# Which hopping should rise next?

A model chain has one s and one p orbital per cell, with the lower of its two bands full. Its static dielectric constant $\varepsilon(0)$, for a field along the chain, comes from a tight-binding calculation without local fields. Two changes can raise it: 0.05 eV more s–p hopping $V$, which mixes the orbitals of neighbouring cells, or 0.05 eV more s–s hopping $t_s$, which broadens the s band.

The map compares the two gains in $\varepsilon(0)$ for many starting chains. Purple means that the $V$ step gains more, orange that the $t_s$ step does. The horizontal position is set by the s-orbital energy $E_s$: raising $E_s$ by 1 eV moves a chain 1 eV to the right.

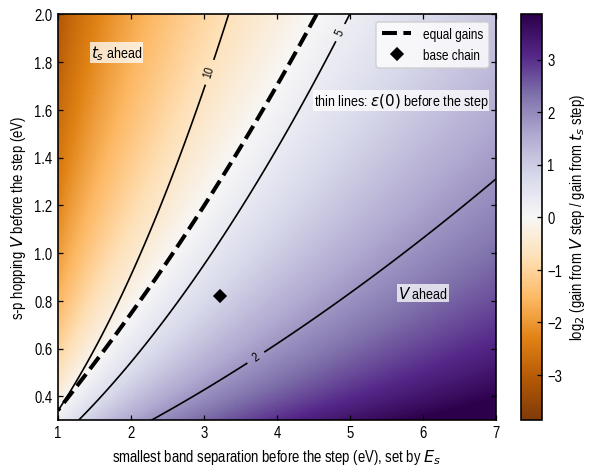

**Question.** At the diamond, the $V$ step gains more. You may first prepare the chain in one of four ways, and only then take a single 0.05 eV step. After which preparation is $t_s$ the better choice?

- **A.** Raise $V$ by 0.30 eV.
- **B.** Lower $E_s$ by 1.2 eV and lower $V$ by 0.40 eV.
- **C.** Lower $E_s$ by 1.5 eV.
- **D.** Raise $E_s$ by 2.0 eV and raise $V$ to 1.80 eV.

## Answer: C

Go left from the diamond at constant height. You meet the dashed line before you have gone 1.5 eV, so the prepared chain lies in the orange region. The place where you cross is the band separation at which the two steps tie for this $V$.

The reason can be estimated at the zone centre, where the bands are closest. Transitions there contribute to $\varepsilon(0)-1$ in proportion to $V^2/D^3$, where $D$ is the smallest band separation. The two steps act on different parts of this fraction:

- The $V$ step raises the numerator and leaves $D$ alone. From 0.82 to 0.87 eV, the contribution grows by 13%, wherever $E_s$ lies.
- The $t_s$ step lowers $D$ by twice the step, 0.10 eV. At the diamond, this adds 10%. After preparation C, $D$ goes from 1.72 to 1.62 eV, which adds 20%.

Lowering $E_s$ thus leaves the first percentage unchanged and doubles the second.

## Why the others fail

**A. A larger $V$ alone, but not large enough.** The move is straight up, towards the dashed line, and it stops short. This is where the zone-centre estimate breaks down: it gives 9% for the $V$ step and 10% for the $t_s$ step, a narrow win for $t_s$. For small steps, it puts the tie at $V = D/3$. Compare that with the dashed line: near the left edge the two almost agree, but further right the drawn line climbs well above $D/3$.

The map includes the whole band. Away from the centre, the $t_s$ step narrows the separation less, and in the outer half of the zone it widens it. The $V$ step has a cost too, since it widens the separations between centre and edge. With everything summed, the balance shifts towards $V$.

**B. A smaller separation, but a weaker $V$ as well.** The chain moves left and down, and remains in purple. A smaller $D$ does help the $t_s$ step, which now adds 16% at the zone centre. But 0.05 eV is a large fraction of a hopping of only 0.42 eV, and the $V$ step adds 25%. A small separation does not settle the matter by itself.

**D. The largest $V$ on offer, at a wide separation.** Look at where the dashed line leaves the top of the map. This chain starts to the right of that point, where no $V$ within the drawn range puts $t_s$ ahead. A strong $V$ makes a further $V$ step less rewarding in relative terms, but the wide separation weakens the $t_s$ step too.

So $V$ is the better lever for weakly mixed, widely separated bands, and $t_s$ for strongly mixed, close ones. The comparison is between equal steps in eV; in a real material, the two changes need not be equally easy to make.

A run of the calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
